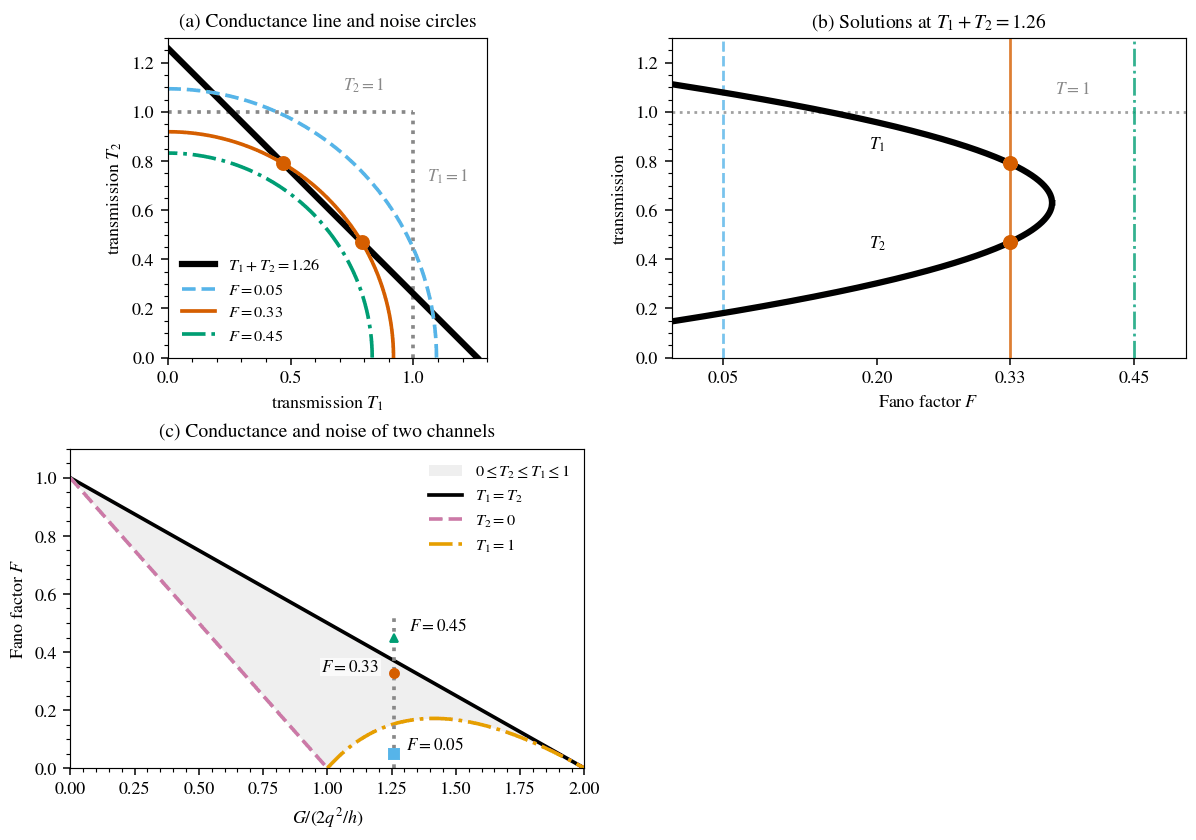

A phase-coherent contact carries non-interacting electrons through two spin-degenerate channels with transmissions $T_1$ and $T_2$. Its conductance $G$, in units of $2q^2/h$ ($q$ the electron charge, $h$ Planck's constant), is $g=T_1+T_2$. The Fano factor $F$ is the zero-temperature shot noise divided by its Poisson value:

$$F=\frac{\sum_i T_i(1-T_i)}{\sum_i T_i}=1-\frac{\sum_i T_i^2}{g}.$$

The figure holds $g=1.26$ and tries three values of $F$. Only the orange one gives a physical pair of transmissions. Now admit a third spin-degenerate channel, keeping $g$ and each trial $F$ unchanged.

**Which of the two failed cases, light blue ($F=0.05$) and teal ($F=0.45$), acquires a physical solution, and why?**

**A.** Both, because three unknowns now have to satisfy only two equations.

**B.** Only light blue, because the third channel can take over the transmission that exceeds 1.

**C.** Only teal, because sharing the same conductance among more channels raises the largest possible noise.

**D.** Neither, because $g$ and $F$ fix the black line and the circles whatever the number of channels.

---

**Answer: C.**

In panel (a), a fixed $F$ means a fixed distance from the origin, $\sqrt{g(1-F)}$. Read this radius for the teal arc where it meets either axis. The black line comes closest to the origin at $T_1=T_2=0.63$, a distance of $1.26/\sqrt2\approx0.89$. The teal arc falls short of it, so two channels cannot be that noisy at this conductance.

With three channels the line becomes the plane $T_1+T_2+T_3=1.26$, and the arc becomes part of a sphere of the same radius. The plane's closest point has all three transmissions equal to 0.42, at a distance of only $1.26/\sqrt3\approx0.73$. The teal sphere now cuts the plane. One physical solution is $(0.75,\,0.255,\,0.255)$: the sum is 1.26 and $F\approx0.45$.

The price is uniqueness. Sphere and plane meet in a curve, so $G$ and $F$ no longer determine the individual transmissions.

**Why the other options fail**

**A** counts equations but leaves out the inequalities $0\le T_i\le1$. Low noise requires a large $\sum_i T_i^2$, hence a point far from the origin. In panel (a), the farthest allowed points on the black line are where it crosses the dotted edges of the unit square. There one channel is fully open and the other carries 0.26, at a distance of $\sqrt{1+0.26^2}\approx1.03$. Compare that with the light-blue radius on the axis. A third channel offers no point farther out, because moving transmission from a less open channel to a more open one always increases $\sum_i T_i^2$, until the latter reaches 1. The best arrangement therefore leaves the third channel closed.

**B** sees correctly where the light-blue solution breaks down: in panel (b), the dashed vertical meets the upper branch above $T=1$. But handing the excess to another channel reduces $\sum_i T_i^2$ and so raises $F$ above 0.05. The lowest possible noise remains where the dotted vertical in panel (c) meets the dash-dotted curve, and the blue square lies below that point for any number of spin-degenerate channels. Even lifting the spin degeneracy would not be enough. The single-spin transmissions would then add up to 2.52, and the quietest choice, two open channels and one at 0.52, gives $F=0.52\times0.48/2.52\approx0.10$.

**D** holds the radius fixed, which is right, but forgets that the conductance constraint gains a dimension. The solid upper boundary in panel (c), $F=1-g/2$, belongs to two equal channels. For $N$ equal channels it becomes $1-g/N$, which at $N=3$ is 0.58, above the teal triangle. The upper limit on the noise depends on how many channels share the current; the lower limit exists because none of them can transmit more than fully.

The run behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
